Lap-shear creep constants from tensile creep constants

Student: I have a tensile creep law for a solder, ε̇ = A σ^n, and a lap joint that carries a shear stress τ. A stress goes in and a strain rate comes out, so I would write γ̇ = A τ^n and keep both constants.

Lecturer: The constant A is defined by a bar in tension. To use it in another stress state you need a rule that connects the states, and your formula supplies none. Let us state the premises first.

Premise 1. The creep is steady: at fixed temperature and microstructure, the strain rate depends on the present stress. Elastic and primary creep strains are left out.

Premise 2. The solder is an isotropic von Mises material. There is a potential Φ that depends on the stress through the equivalent stress σₑ, and the strain rate is its gradient, ε̇ᵢⱼ = ∂Φ/∂σᵢⱼ.

Premise 3. In uniaxial tension σ > 0 the axial strain rate is A σ^n, with A > 0 and n > 0.

Premise 4. The solder in the joint is in uniform shear: σ₁₂ = σ₂₁ = τ > 0, and every other stress component is zero.

Student: And the conventions?

Lecturer: Tension is positive, and a repeated index is summed over 1, 2, 3. The stress deviator is sᵢⱼ = σᵢⱼ − δᵢⱼ σₖₖ/3, where δᵢⱼ is 1 for equal indices and 0 otherwise. The equivalent stress is defined by

(1)  σₑ² = (3/2) sᵢⱼ sᵢⱼ.

With velocity components vᵢ, the tensor strain rate is ε̇ᵢⱼ = (∂vᵢ/∂xⱼ + ∂vⱼ/∂xᵢ)/2. The engineering shear rate is γ̇ = 2ε̇₁₂. In the gradient of Φ, the nine stress components are varied independently, so σ₁₂ and σ₂₁ count as two variables.

Student: That last convention looks like a place to lose a factor of 2. Why not treat σ₁₂ and σ₂₁ as one variable, since they are equal?

Lecturer: You may, but the derivative then has another meaning. If both components are set to τ before differentiating, the chain rule gives

dΦ/dτ = ∂Φ/∂σ₁₂ + ∂Φ/∂σ₂₁ = ε̇₁₂ + ε̇₂₁ = 2ε̇₁₂ = γ̇.

One variable yields the engineering rate, and two variables yield the tensor rate. Both routes agree once the result is given its proper name.

Student: Fine. Then take the gradient.

Lecturer: Write g(σₑ) = dΦ/dσₑ. By the chain rule, ε̇ᵢⱼ = g ∂σₑ/∂σᵢⱼ, so we need the derivative of σₑ. The definition of the deviator gives

∂sₖₗ/∂σᵢⱼ = δₖᵢ δₗⱼ − δₖₗ δᵢⱼ/3.

Differentiate both sides of (1):

2σₑ ∂σₑ/∂σᵢⱼ = 3 sₖₗ ∂sₖₗ/∂σᵢⱼ = 3 sᵢⱼ − δᵢⱼ sₖₖ.

The last term vanishes because sₖₖ = σₖₖ − 3σₖₖ/3 = 0. Division by 2σₑ, for nonzero σₑ, leaves

∂σₑ/∂σᵢⱼ = 3sᵢⱼ/(2σₑ),

and therefore

(2)  ε̇ᵢⱼ = (3/2) [g(σₑ)/σₑ] sᵢⱼ.

Student: You never assumed constant volume. Does it have to be added?

Lecturer: It follows. Set i = j in (2) and sum: ε̇ₖₖ is proportional to sₖₖ, which is zero. The volume rate vanishes because Φ depends on the deviator alone.

Student: The function g is still unknown, so (2) does not give me a number.

Lecturer: The tensile test fixes it. Let σ₁₁ = σ and let all other components vanish. Then σₖₖ = σ, and the deviator has

s₁₁ = σ − σ/3 = 2σ/3,  s₂₂ = s₃₃ = −σ/3,

with zero shear components. Insert these in (1):

σₑ² = (3/2)(4/9 + 1/9 + 1/9)σ² = σ².

So σₑ = σ in tension. Equation (2) now gives the axial rate

ε̇₁₁ = (3/2)[g(σ)/σ](2σ/3) = g(σ).

Premise 3 says that this rate is A σ^n for every σ > 0. Hence g(σₑ) = A σₑ^n for every σₑ > 0, and (2) becomes

(3)  ε̇ᵢⱼ = (3/2) A σₑ^(n−1) sᵢⱼ.

Integration of g from zero also gives the potential, Φ = A σₑ^(n+1)/(n+1), up to a constant that has no effect on the gradient.

Student: Now I can do the shear state myself. The diagonal stresses are zero, so σₖₖ = 0 and the deviator equals the stress. There are two entries equal to τ, so

σₑ² = (3/2)(τ² + τ²) = 3τ²,  σₑ = √3 τ.

The tensile law with σ replaced by √3 τ gives γ̇ = A(√3 τ)^n. Done.

Lecturer: Your equivalent stress is right, but the last step equates two different rates. A σₑ^n is the axial rate of a bar in tension at the same equivalent stress. The shear rate has to come from the 12 component of (3):

ε̇₁₂ = (3/2) A (√3 τ)^(n−1) τ = (3/2) 3^((n−1)/2) A τ^n.

Now double it:

γ̇ = 2ε̇₁₂ = 3 · 3^((n−1)/2) A τ^n.

Since 3 = 3^(2/2), the exponents add to (n+1)/2:

(4)  γ̇ = B τ^n,  B = 3^((n+1)/2) A.

This is the conversion. The exponent n carries over unchanged, and the prefactor is multiplied by 3^((n+1)/2). Your formula has the factor 3^(n/2), so it is too small by a factor √3 for every n.

Student: I want to see that missing √3 without indices. Otherwise it looks like bookkeeping.

Lecturer: Use the power spent per unit volume, σᵢⱼ ε̇ᵢⱼ. The deviator is traceless, so σᵢⱼ sᵢⱼ = sᵢⱼ sᵢⱼ = 2σₑ²/3. Contract (3) with the stress:

σᵢⱼ ε̇ᵢⱼ = (3/2) A σₑ^(n−1) · (2/3)σₑ² = A σₑ^(n+1).

In the shear state, the same power is σ₁₂ ε̇₁₂ + σ₂₁ ε̇₂₁ = τγ̇. Equate the two:

τγ̇ = A(√3 τ)^(n+1).

Division by τ gives (4) again. One of the n+1 factors of √3 belongs to the stress that does the work. Your shortcut kept n of them and dropped that one.

Student: So the strain rate paired with σₑ is not γ̇.

Lecturer: It is γ̇/√3. The power fixes this: σₑ times the equivalent rate must equal τγ̇, and σₑ = √3 τ. If you put γ̇/√3 = A(√3 τ)^n, you recover (4) in one line.

Student: Next objection. You call this pure shear, but a lap joint slides. One adherend moves parallel to the other, and the solder between them rotates as it shears.

Lecturer: Put axis 1 along the sliding direction and axis 2 across the solder thickness d. Take rigid adherends, perfect bonding and the lower adherend at rest. The velocity field is v₁ = γ̇ x₂, v₂ = v₃ = 0. Its strain rates are

ε̇₁₂ = ε̇₂₁ = (γ̇ + 0)/2 = γ̇/2,

and all others are zero. That is the pattern which (3) gives for Premise 4, because the deviator has no entries besides s₁₂ and s₂₁. The antisymmetric part of the velocity gradient, (∂v₁/∂x₂ − ∂v₂/∂x₁)/2 = γ̇/2, is a rigid rotation. It is absent from (3), and by isotropy a rotation of the material leaves the law unchanged. The sliding joint therefore obeys (4).

Student: How do I get from γ̇ to something I can read on a displacement gauge?

Lecturer: Let the overlap have width w and length L, and let the load be P. Force balance on the upper adherend gives τ = P/(wL). The upper adherend moves at the speed of the solder at x₂ = d, so the sliding rate is δ̇ = γ̇ d. With (4),

(5)  δ̇ = d · 3^((n+1)/2) A [P/(wL)]^n.

Student: I see a problem at the ends of the overlap. There the solder has a face with its normal along axis 1. If σ₂₁ = τ everywhere, that face carries a traction τ across the thickness. A free face carries none.

Lecturer: Correct, and Premise 4 decides the matter. The model joint is a slab whose end faces do receive the traction τ. Moment balance shows that these tractions are needed. The forces P on the top and bottom faces are a distance d apart and form a couple Pd. The end faces have area wd each, so they carry opposite forces τwd a distance L apart. Their couple has magnitude τwdL = Pd and the opposite sense. The uniform state is in balance with the end tractions and out of balance without them. A joint with free ends has a nonuniform stress, and (5) is not derived for it.

Student: Now my case. The joint is tin that creeps by diffusion, with n = 1. What is left of the formula?

Lecturer: With n = 1 the exponent (n+1)/2 is 1, so

(6)  γ̇ = 3Aτ,  δ̇ = 3AdP/(wL).

The shear viscosity η = τ/γ̇ then obeys 3η = 1/A, while the ratio of stress to strain rate in tension is σ/ε̇ = 1/A. The tensile ratio is three times the shear viscosity.

Student: For a linear law, the von Mises premise looks like heavy machinery. Can I get the 3 without it?

Lecturer: Yes, if linear means that the responses to superposed stresses add. Assume that, together with isotropy and constant volume. A tension σ along one axis gives the rate Aσ along it. By isotropy the two transverse rates are equal, and by constant volume they sum to −Aσ, so each is −Aσ/2.

Now take two perpendicular unit vectors p and q, with a tension τ along p and a compression τ along q. The rates add:

ε̇ₚ = Aτ + Aτ/2 = 3Aτ/2,

and along q the rate is −Aτ/2 − Aτ = −3Aτ/2.

Student: That is tension and compression. Where is the shear?

Lecturer: On the bisecting axes e₁ = (p + q)/√2 and e₂ = (p − q)/√2. For a symmetric tensor with principal values a along p and b along q, the 12 component on these axes is (a − b)/2, and the 11 and 22 components are both (a + b)/2. For the stress, a = τ and b = −τ, so the shear component is τ and both normal components vanish. This is the state of Premise 4. For the strain rate, the shear component is (3Aτ/2 + 3Aτ/2)/2 = 3Aτ/2. Doubling gives γ̇ = 3Aτ, in agreement with (6).

Student: Then a tensile test that shows n = 1 is enough. If the rate is proportional to the stress, the law is linear and the factor is 3.

Lecturer: That does not follow. Proportionality along one loading path is weaker than superposition across different stress states. Here is a counterexample. Order the principal stresses as σ_I ≥ σ_II ≥ σ_III, and replace the von Mises potential by

Ψ = A(σ_I − σ_III)^(n+1)/(n+1).

This is isotropic too. In tension σ_I = σ and σ_III = 0, so the axial rate ∂Ψ/∂σ_I is A σ^n, the same tensile law as before. In the shear state the principal stresses are τ, 0 and −τ. The derivatives with respect to σ_I and σ_III are A(2τ)^n and −A(2τ)^n. By the bisecting-axis rule, γ̇ is the difference of these two rates:

γ̇ = A(2τ)^n + A(2τ)^n = 2^(n+1) A τ^n.

At n = 1 this is 4Aτ instead of 3Aτ. The two materials have identical tensile constants and different shear constants. So for n = 1 the tensile test alone does not fix the factor. The von Mises potential gives 3, and so does superposition together with isotropy and constant volume.

The line for Ψ lies above the von Mises line at every n shown, and the gap between them widens on the logarithmic axis as n grows. Plotted against n is the shear constant divided by the tensile constant A, with the same tensile law for both materials. Your shortcut, the factor 3^(n/2), runs parallel to the von Mises line and stays below it by the factor √3.

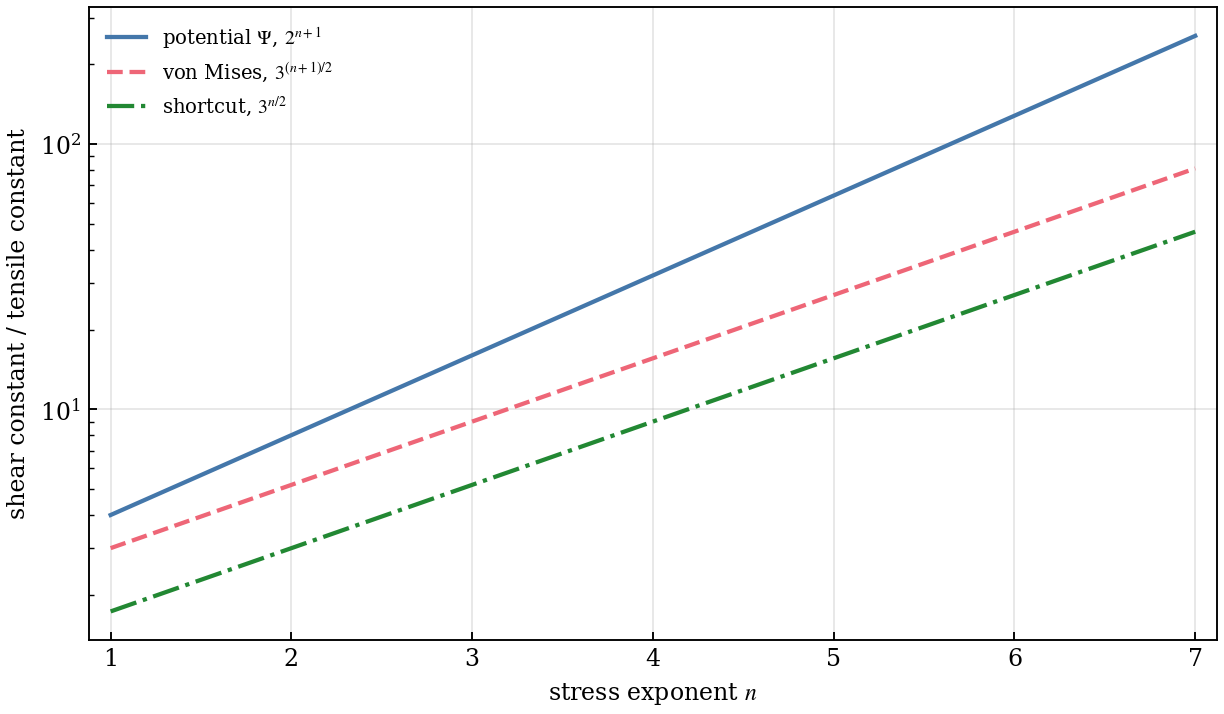

Student: My tensile constant is quoted with a temperature factor, A = A₀ exp(−Q/(RT)), where R is the gas constant. Does the activation energy Q change when I convert to shear?

Lecturer: Apply (4) at each temperature T. If n does not depend on T, the multiplier 3^((n+1)/2) does not either, and

B = 3^((n+1)/2) A₀ exp(−Q/(RT)).

Q is unchanged and the multiplier goes into A₀. The same reasoning covers the grain size: at fixed n, any dependence of A on it passes to B with the same multiplier. The tensile bar and the joint must share temperature and microstructure, since Premise 1 defines A for one such state.

Student: And if I start from lap-shear data?

Lecturer: Invert (4): A = 3^(−(n+1)/2) B. For n = 1, divide the shear constant by 3.

Student: Let me try numbers, then. I have no measured constant for the tin.

Lecturer: Then we treat a model tin joint. Its diffusion creep enters through n = 1, and its tensile constant is an assumed parameter, A = 2 × 10⁻⁸ per MPa per second. The results belong to this model. Let the overlap be 1 mm wide and 2 mm long, the solder 0.05 mm thick, and the load 3 N, held for 100000 s. We keep the overlap area at its starting value.

Student: The shear stress is P/(wL) = 1.50 MPa. By (6) the shear constant B is three times A, so B = 6.00 × 10⁻⁸ per MPa per second. The shear rate is then γ̇ = Bτ = 9.00 × 10⁻⁸ per second.

Lecturer: And the gauge reading?

Student: The sliding rate is δ̇ = γ̇ d = 0.00450 nm/s. The load and the area are constant, so I multiply by the time. The creep shear strain is γ = 0.00900, and the adherends have slid by δ = 450 nm.

Lecturer: Check what holding the area fixed left out. The slide divided by the overlap length is δ/L = 2.25 × 10⁻⁴, which is the fraction of the overlap lost or gained, depending on the direction of sliding.

Student: I also want the power check on these numbers. The equivalent stress is √3 τ = 2.60 MPa. The load spends the power Pδ̇ = 1.35 × 10⁻¹¹ W. The solder volume wLd times Aσₑ² gives 1.35 × 10⁻¹¹ W.

Lecturer: The two powers agree, as they must. Now put your two earlier proposals beside the result.

Student: With γ̇ = Aτ the slide would have been 150 nm, and with γ̇ = A√3 τ it would have been 260 nm. The von Mises conversion gives 450 nm for the model joint, three times the first value and √3 times the second.